Dear colleague,

Four rms widths, two along the beam and two across it, fix the momentum, Lorentz factor, rest energy and kinetic energy of a free Dirac packet. The mass needn't be put in: the anisotropy of the spreading supplies it. Here are the data, the derivation and the error budget.

## The data

The widths below were made for this exercise and rounded as readings are. The packet has its waist at $z=0$. The second snapshot is taken at the instant when its mean position is $z=L$, with $L=$ 1 m. Each width is the standard deviation of position at one fixed time.

| Direction | Width at waist, $s_0$ (nm) | Width at $L$, $s_1$ (nm) | Standard uncertainty of each (nm) |
|---|---|---|---|
| across, $\perp$ | 152 | 241 | 1 |
| along, $\parallel$ | 21.3 | 35.4 | 0.1 |

The four errors are taken as independent. The unknowns are the central momentum $p$ and the mass $m$, from which the Lorentz factor $\gamma$ and the kinetic energy $K$ follow.

## The packet and its velocity

I use the Hamiltonian $H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2$ in the Dirac representation, with $E(\mathbf p)=\sqrt{c^2\mathbf p^2+m^2c^4}$. A packet of positive-energy spinors alone is

$$
\psi(\mathbf x,t)=\int\frac{d^3p}{(2\pi\hbar)^{3/2}}\,a(\mathbf p)\,u(\mathbf p)\,e^{i(\mathbf p\cdot\mathbf x-Et)/\hbar},
$$

$$
u(\mathbf p)=\sqrt{\frac{E+mc^2}{2E}}\begin{pmatrix}\chi\\[2pt] \dfrac{c\,\boldsymbol\sigma\cdot\mathbf p}{E+mc^2}\,\chi\end{pmatrix},\qquad u^\dagger u=1 .
$$

The two-spinor $\chi$ is constant and normalized. The amplitude $a$ is a real, normalized Gaussian centred on $\mathbf p_0=(0,0,p)$, and $a^2$ has variance $\sigma_{p,i}^2$ along axis $i$.

Differentiate $Hu=Eu$ with respect to $p_i$ and multiply by $u^\dagger$. Since $u^\dagger u=1$, this gives

$$
u^\dagger c\alpha_i u=\frac{\partial E}{\partial p_i}=\frac{c^2p_i}{E}\equiv v_i(\mathbf p).
$$

By Parseval's theorem the integrated current couples equal momenta. With one sign of energy at each momentum, the time phases cancel:

$$
\int d^3x\,\psi^\dagger c\boldsymbol\alpha\,\psi=\left\langle\frac{c^2\mathbf p}{E}\right\rangle=\text{constant}.
$$

This is also $d\langle\mathbf x\rangle/dt$, because $i[H,\mathbf x]/\hbar=c\boldsymbol\alpha$. The centre therefore moves uniformly.

## How the widths grow

In momentum space position acts as $i\hbar\nabla_p$. Acting on $e^{-iEt/\hbar}au$, it gives

$$
i\hbar\,\partial_i\!\left(e^{-iEt/\hbar}au\right)=e^{-iEt/\hbar}\left(t\,v_i+i\hbar\,\partial_i\right)au .
$$

Taking the norm and subtracting the squared mean,

$$
\sigma_i^2(t)=\sigma_i^2(0)+2t\,C_i+t^2\,\mathrm{Var}(v_i),
$$

where $C_i$ is the symmetrized covariance of position and velocity at the waist.

**The linear term vanishes.** As $a$ is real, only the spinor can contribute to $C_i$, through

$$
A_i=i\hbar\,u^\dagger\partial_iu=\frac{\hbar c^2(\mathbf p\times\boldsymbol\zeta)_i}{2E(E+mc^2)},\qquad \boldsymbol\zeta=\chi^\dagger\boldsymbol\sigma\chi ,
$$

and $C_i=\langle v_iA_i\rangle-\langle v_i\rangle\langle A_i\rangle$. Across the beam, $v_x$ is odd in $p_x$ while $A_x$ is even, so both terms vanish; the same holds for $y$. Along the beam, $v_z$ is even under $(p_x,p_y)\to(-p_x,-p_y)$ while $A_z$ is odd, and again both terms vanish.

**The waist.** The Gaussian gives $\hbar^2/(4\sigma_{p,i}^2)$. The spinor adds $\hbar^2\langle|\partial_iu|^2\rangle-\langle A_i\rangle^2$, which is non-negative by the Cauchy–Schwarz inequality. Direct differentiation gives

$$
|\partial u|^2=\frac{1}{4\gamma^4m^2c^2}\ \text{along }\mathbf p,\qquad
|\partial u|^2=\frac{1}{2\gamma(\gamma+1)m^2c^2}\ \text{across }\mathbf p,
$$

with $\gamma=E/(mc^2)$. The real part of the mixed term is zero, and both values are at most $1/(4m^2c^2)$. The spinor thus adds at most $(\hbar/2mc)^2$ to the waist variance. I drop this term and return to its size below, so that $\sigma_{p,i}=\hbar/(2s_{0i})$.

**The velocity spread.** The narrow-band premise is that $v_i$ may be linearized about $\mathbf p_0$. The second derivatives of the energy are

$$
\frac{\partial^2E}{\partial p_i\partial p_j}=\frac{c^2}{E}\left(\delta_{ij}-\frac{c^2p_ip_j}{E^2}\right).
$$

At $\mathbf p_0$ this matrix is diagonal, with entries $1/M_i$:

$$
M_\perp=\gamma m,\qquad M_\parallel=\gamma^3m .
$$

Hence $\mathrm{Var}(v_i)=\sigma_{p,i}^2/M_i^2$, and

$$
\sigma_i^2(t)=s_{0i}^2+\left(\frac{\hbar t}{2M_is_{0i}}\right)^2 .
$$

## Turning the widths into parameters

To the same order, the centre reaches $L$ at $t=L/v$, where $v=p/(\gamma m)$. Then $M_\perp v=p$ and $M_\parallel v=\gamma^2p$, so no clock reading is needed. Define for each direction

$$
q=s_0\sqrt{s_1^2-s_0^2}.
$$

The spreading law becomes

$$
q_\perp=\frac{\hbar L}{2p},\qquad q_\parallel=\frac{\hbar L}{2\gamma^2p}.
$$

Your data give $q_\perp=$ 2.84 × 10⁴ nm² and $q_\parallel=$ 602 nm². Solving in turn,

$$
p=\frac{\hbar L}{2q_\perp},\qquad \gamma=\sqrt{\frac{q_\perp}{q_\parallel}},\qquad mc^2=\frac{pc}{\sqrt{\gamma^2-1}},
$$

$$
K=(\gamma-1)mc^2=pc\,\sqrt{\frac{\gamma-1}{\gamma+1}} .
$$

The transverse data alone set the momentum. The ratio of the two directions sets $\gamma$, and the two together set the mass.

The two curves cross only once, at $\gamma=$ 6.87 and $mc^2=$ 0.511 MeV. Each shows the rest energy that one direction's widths would require at a given $\gamma$, with $q_\perp$, $q_\parallel$ and $L=$ 1 m held at their values above. Either direction alone allows a whole curve of masses, but the longitudinal curve is steeper by the factor $1/\gamma^2$, and so the pair singles out one point.

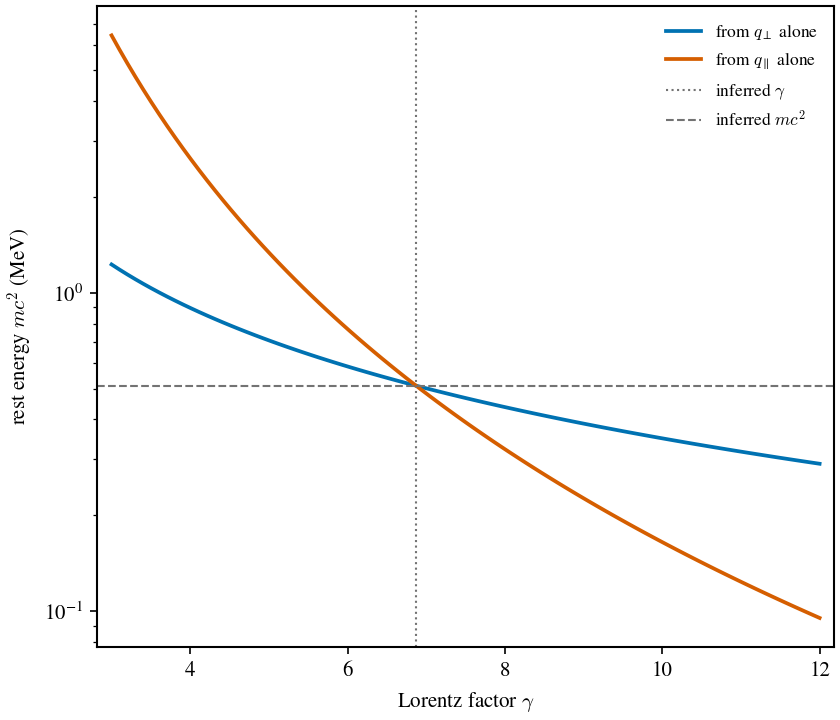

## How the errors carry through

Differentiating $\ln q$ gives

$$
\frac{\delta q}{q}=\left(1-\frac{s_0^2}{s_1^2-s_0^2}\right)\frac{\delta s_0}{s_0}+\frac{s_1^2}{s_1^2-s_0^2}\,\frac{\delta s_1}{s_1}.
$$

The two coefficients add to 2, as they must for a quantity quadratic in length. Let $r$ be the relative standard uncertainty of $q$, found by adding the two contributions in quadrature. The result is $r_\perp=$ 0.0072 and $r_\parallel=$ 0.0049.

The errors of $q_\perp$ and $q_\parallel$ are independent, but those of $\gamma$ and $m$ are not, since both use the same two numbers. I therefore express every result through the $q$'s:

$$
\frac{\delta p}{p}=-\frac{\delta q_\perp}{q_\perp},\qquad
\frac{\delta\gamma}{\gamma}=\frac12\left(\frac{\delta q_\perp}{q_\perp}-\frac{\delta q_\parallel}{q_\parallel}\right),
$$

$$
\frac{\delta m}{m}=-(1+\kappa)\frac{\delta q_\perp}{q_\perp}+\kappa\,\frac{\delta q_\parallel}{q_\parallel},\qquad \kappa=\frac{\gamma^2}{2(\gamma^2-1)},
$$

$$
\frac{\delta K}{K}=-(1-\eta)\frac{\delta q_\perp}{q_\perp}-\eta\,\frac{\delta q_\parallel}{q_\parallel},\qquad \eta=\frac{\gamma}{2(\gamma^2-1)} .
$$

Here $\kappa=$ 0.511 and $\eta=$ 0.0744. Adding the independent terms in quadrature gives:

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $pc$ (MeV) | 3.47 | 0.03 |
| $\gamma$ | 6.87 | 0.03 |
| $mc^2$ (MeV) | 0.511 | 0.006 |
| $K$ (MeV) | 3.00 | 0.02 |

Three consequences matter for your error budget.

1. **Don't combine the table's $\gamma$ and $m$ as if they were independent.** An error in either $q$ moves them in opposite directions, and the shifts partly cancel in $K$. Ignoring this correlation would give an uncertainty of 0.037 MeV for $K$, larger than the correct 0.020 MeV.

2. **A common scale error spares $\gamma$.** If all four widths are multiplied by $\lambda$, both $q$'s grow by $\lambda^2$. Then $\gamma$ is unchanged, while $p$, $m$ and $K$ are divided by $\lambda^2$. Such an error is shared by all readings and isn't contained in the table, which assumes independent ones.

3. **One waist removes the first-order effect of $\delta s_0$.** Its coefficient vanishes when $s_1^2=2s_0^2$, that is, when $s_0=\sqrt q$. For the inferred parameters these waists are 169 nm across and 24.5 nm along. The coefficient of $\delta s_1/s_1$ is then 2.

## Checking the answer

The inferred mass can now be used to test the dropped spinor term. Its upper bound $(\hbar/2mc)^2$ is a fraction 8.2 × 10⁻¹¹ of the longitudinal waist variance, and a smaller fraction of the transverse one. The relative momentum widths $\sigma_{p,i}/p$ are 1.9 × 10⁻⁷ across and 1.3 × 10⁻⁶ along.

The electron's rest energy, 0.511 MeV, lies within one standard uncertainty of the inferred $mc^2$. I can now disclose that the widths were made for an electron packet with a kinetic energy of 3 MeV. Inserting that energy and the electron mass into the spreading law, with the tabulated waists, gives widths at $L$ of 240.9 nm across and 35.38 nm along. Both agree with the data to within their rounding, and the inferred $K$ agrees with the disclosed energy to within its standard uncertainty.